Dear colleague,

Your filter detector responds linearly to a little carbon monoxide and less than linearly to a lot of it. The bending follows from the shape of the absorption lines. I derive it for one line, add the lines inside the filter, and finish with a model detector behind a thermal abatement unit, where the bending shifts the trip point of an interlock.

PREMISES AND CONVENTIONS

I use the wavenumber ν in cm⁻¹. The column u is the number of CO molecules per unit area along the beam. The premises are these.

(a) The gas is uniform in temperature, pressure and composition along the beam. At each wavenumber the transmitted fraction is exp(−κ(ν)u), the Beer-Lambert law, with κ the absorption cross-section per molecule.

(b) One line, centred at ν₀, has the Lorentz form

κ(ν) = (S/π) g / [(ν − ν₀)² + g²].   (1)

Here g is the half width at half maximum. The integral of κ over all ν is S, the line strength.

(c) S and g do not change when u changes. The temperature and total pressure are therefore held fixed, and the line width is taken to be independent of the CO fraction.

(d) The detector registers the transmitted source radiation alone, and CO is the only absorber in the filter window.

The equivalent width of the line is the width of a fully black, rectangular gap that would remove the same radiation from a flat spectrum:

W = ∫ [1 − exp(−κ(ν)u)] dν, over −∞ < ν < ∞.   (2)

I measure the column by the dimensionless number

y = S u/(2πg).   (3)

At the line centre κu = Su/(πg) = 2y, so y is half the optical depth there.

FROM THE LINE SHAPE TO BESSEL FUNCTIONS

Substitute ν − ν₀ = g tan(θ/2), with θ running from −π to π. Then dν = g dθ/[2 cos²(θ/2)], and (ν − ν₀)² + g² = g²/cos²(θ/2). The optical depth becomes

κu = 2y cos²(θ/2) = y(1 + cos θ).

Since 2 cos²(θ/2) = 1 + cos θ, equation (2) turns into

W = g ∫ {1 − exp[−y(1 + cos θ)]}/(1 + cos θ) dθ, over −π < θ < π.   (4)

At the end points, where 1 + cos θ vanishes, the integrand has the finite limit y. Its derivative with respect to y is exp[−y(1 + cos θ)], which is continuous and lies between 0 and 1. On this finite interval we may therefore differentiate under the integral sign, and the awkward denominator disappears:

dW/dy = g ∫ exp[−y(1 + cos θ)] dθ.   (5)

Define the two modified Bessel functions by their integrals over −π < θ < π:

I₀(y) = (1/2π) ∫ exp(y cos θ) dθ,
I₁(y) = (1/2π) ∫ cos θ exp(y cos θ) dθ.   (6)

A shift of θ by π changes the sign of cos θ and leaves the integral over a full period unchanged. Hence (5) reads

dW/dy = 2πg exp(−y) I₀(y).   (7)

With no gas there is no absorption, so W = 0 at y = 0, and

W = 2πg ∫ exp(−t) I₀(t) dt, over 0 < t < y.   (8)

DOING THE LAST INTEGRAL

We need the derivatives of the two Bessel functions. Differentiating the first line of (6) gives I₀′ = I₁. Differentiating the second gives the average of cos²θ exp(t cos θ) over a period. Write cos²θ = 1 − sin²θ. For the sin²θ part, integrate by parts, using

sin θ exp(t cos θ) = −(1/t) d[exp(t cos θ)]/dθ.

The boundary terms vanish because sin(±π) = 0. What remains is

∫ sin²θ exp(t cos θ) dθ = (1/t) ∫ cos θ exp(t cos θ) dθ,

so that I₁′ = I₀ − I₁/t.

Now take the trial function

F(t) = t exp(−t)[I₀(t) + I₁(t)].   (9)

Its derivative is

F′ = exp(−t)[(1 − t)(I₀ + I₁) + t I₁ + t I₀ − I₁].

The terms −t(I₀ + I₁) and +t(I₀ + I₁) cancel, and so do +I₁ and −I₁. This leaves F′ = exp(−t) I₀(t), the integrand of (8). Since F(0) = 0, the curve of growth is

W = 2πg F(y) = 2πg y exp(−y)[I₀(y) + I₁(y)].   (10)

THE WEAK END

Equations (5) and (7) show that F′(t) is the average of exp(−ts) over a period, where s = 1 + cos θ. The averages of s and s² are 1 and 3/2. For x ≥ 0 we have 1 − x ≤ exp(−x) ≤ 1 − x + x²/2. Put x = ts, average over θ, and integrate over t from 0 to y:

y − y²/2 ≤ F(y) ≤ y − y²/2 + y³/4.   (11)

Because 2πg y = Su, the leading term is W = Su. The line width has dropped out: each molecule absorbs as if the others were absent. The lower bound in (11) also says that the relative shortfall of W below Su is at most y/2. You can use this to decide how far a linear scale may be trusted.

THE STRONG END

Return to (2) and measure the distance from the line centre in a unit that grows with the column. Let a = √(Sgu/π) and ν − ν₀ = aq. Then

κu = a²/(a²q² + g²) = 1/[q² + 1/(2y)],

because g²/a² = πg/(Su) = 1/(2y). Therefore

W = a ∫ {1 − exp[−1/(q² + 1/(2y))]} dq, over −∞ < q < ∞.   (12)

As y grows, the integrand rises at each q towards 1 − exp(−1/q²). By monotone convergence the integral tends to

J = ∫ [1 − exp(−1/q²)] dq.

To find J, integrate by parts on q > 0 and double the result. The boundary term q[1 − exp(−1/q²)] vanishes at q = 0, and it vanishes at infinity because it is at most 1/q. The remaining integrand is (2/q²) exp(−1/q²). With r = 1/q it becomes 2 exp(−r²) dr on 0 < r < ∞, whose integral is √π. Hence J = 2√π, and for y → ∞

W → 2√(Sgu),   (13)

in the sense that the ratio of the two sides tends to 1. Since the integrand in (12) lies below its limit, W < 2√(Sgu) at every finite column. In terms of F this bound is F(y) < √(2y/π).

The centre of the line is now black, and further molecules can absorb only in the wings. The wings fall as 1/(ν − ν₀)², so the edge of the black region moves outwards as √u. The two limiting laws cross where Su = 2√(Sgu), that is, at Su = 4g or y = 2/π.

THE PASSAGE BETWEEN THE ENDS

Let p be the local power with which W grows, so that W varies as u to the power p over a small change of u. From (7) and (10),

p = d ln W/d ln u = y F′/F = I₀/(I₀ + I₁) = 1/(1 + R), with R = I₁/I₀.   (14)

By (6), R is the mean of cos θ taken with the weight exp(y cos θ). Hence R < 1. Its derivative with respect to y is the mean of cos²θ minus the square of the mean of cos θ. This is a variance, and it is positive because cos θ is not constant. Since R(0) = 0, the power p starts at 1 and falls steadily.

Its final value is 1/2. Suppose R tended to a limit below 1. Then p would stay above some fixed number larger than 1/2, and F would grow at least as fast as that power of y. This contradicts F(y) < √(2y/π). So R → 1 and p → 1/2. The calibration bends smoothly from the linear law to the square-root law, with no kink on the way.

How far does the true curve of growth fall below the two limiting laws where one hands over to the other? The figure shows W/(2πg) = F(y) from (10) against y, with S and g held fixed, together with both laws on logarithmic axes. The gap below the lower of the two laws is widest at their crossing, y = 2/π, where W reaches 76 percent of their common value, and it closes towards either end.

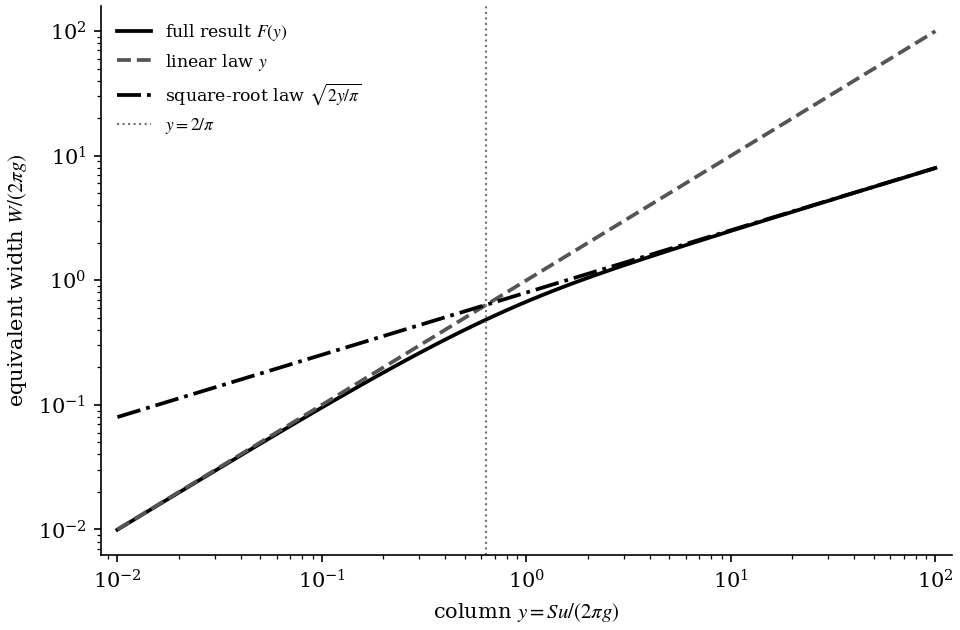

FROM ONE LINE TO YOUR FILTER

Let the filter pass a window of width Δ with constant transmission and nothing outside it, and let the source be flat across the window. The signal is the fractional loss of detected power,

A = (1/Δ) ∫ {1 − exp[−u Σ κⱼ(ν)]} dν, over the window,   (15)

where j numbers the lines centred in the window. Lines centred outside are left out of the model.

Write aⱼ = 1 − exp(−κⱼu) for the fraction absorbed by line j alone. For two lines the combined absorption is a₁ + a₂ − a₁a₂, which is at most a₁ + a₂. Adding one line at a time extends this to any number. Enlarging the integration range from the window to the whole axis can only increase each line's share. Therefore

A ≤ (1/Δ) Σ Wⱼ.   (16)

The isolated-line model replaces the inequality by an equality. It neglects the overlap of lines and the wings that reach beyond the window. For lines of equal S and g, spaced by d, with Δ equal to d times their number, it gives

A = W/d = (2πg/d) F(y).   (17)

The signal inherits the curve of growth of the single line. A wide filter does not straighten the calibration, because saturation takes place inside each narrow line, at a scale g that the filter does not resolve.

One consequence concerns pressure. Suppose that g is proportional to the total pressure, while S, the temperature, the mole fraction and the path are fixed. Then u is also proportional to the pressure, and y in (3) does not change. By (17), A is then proportional to the pressure at any degree of saturation.

A MODEL DETECTOR AFTER THERMAL ABATEMENT

Consider cooled exhaust downstream of a thermal abatement unit, at 300 K and 101325 Pa, crossed by a beam of length 50 cm. The filter is centred at 4700 nm. For the lines I assume a strength S = 4 × 10⁻¹⁹ cm (that is, cm⁻¹ per molecule cm⁻²), a half width g = 0.06 cm⁻¹ and a spacing d = 4 cm⁻¹. I also assume nine equal lines, centred symmetrically in a window of width Δ = 9d = 36 cm⁻¹, which is 79.5 nm in wavelength. The results belong to this model.

The ideal gas law gives a total number density n = P/(k_B T) = 2.45 × 10¹⁹ cm⁻³, with P the total pressure, T the temperature and k_B the Boltzmann constant. For a CO mole fraction x and path L the column is u = xnL. I quote x in parts per million, ppm.

Suppose the instrument converts its signal with the slope found near zero concentration. By (17) its reading is then the true concentration times W/(Su). Equations (3), (10), (14) and (17) give:

True concentration 50 ppm:
y = 0.0649, W = 0.0237 cm⁻¹, A = 0.00592, p = 0.969, linear reading 48.4 ppm.

True concentration 500 ppm:
y = 0.649, W = 0.185 cm⁻¹, A = 0.0463, p = 0.764, linear reading 379 ppm.

True concentration 5000 ppm:
y = 6.49, W = 0.751 cm⁻¹, A = 0.188, p = 0.521, linear reading 1530 ppm.

At the lowest concentration the linear law gives W = Su = 0.0245 cm⁻¹. At the highest, the square-root law gives W = 2√(Sgu) = 0.766 cm⁻¹. Both lie above the full result, as the bounds require.

The isolated-line step can be tested inside the same model. Direct integration of (15) at 5000 ppm, with all nine lines overlapping and the window cut off at its edges, gives A = 0.184. This is 2.1 percent below the value from (17).

Now let an interlock be meant to trip at 1000 ppm. With the linear conversion it trips when the reading reaches that value, so the true y must satisfy

F(y) = y_set, with y_set = 1.30.

The root is y = 2.91, which corresponds to a true concentration of 2240 ppm. The interlock acts at more than twice the intended concentration. To trip at the intended one, the threshold must be placed on the curve (17) itself, at a fractional signal A = 0.0756, whereas the linear conversion places it at A = 0.122.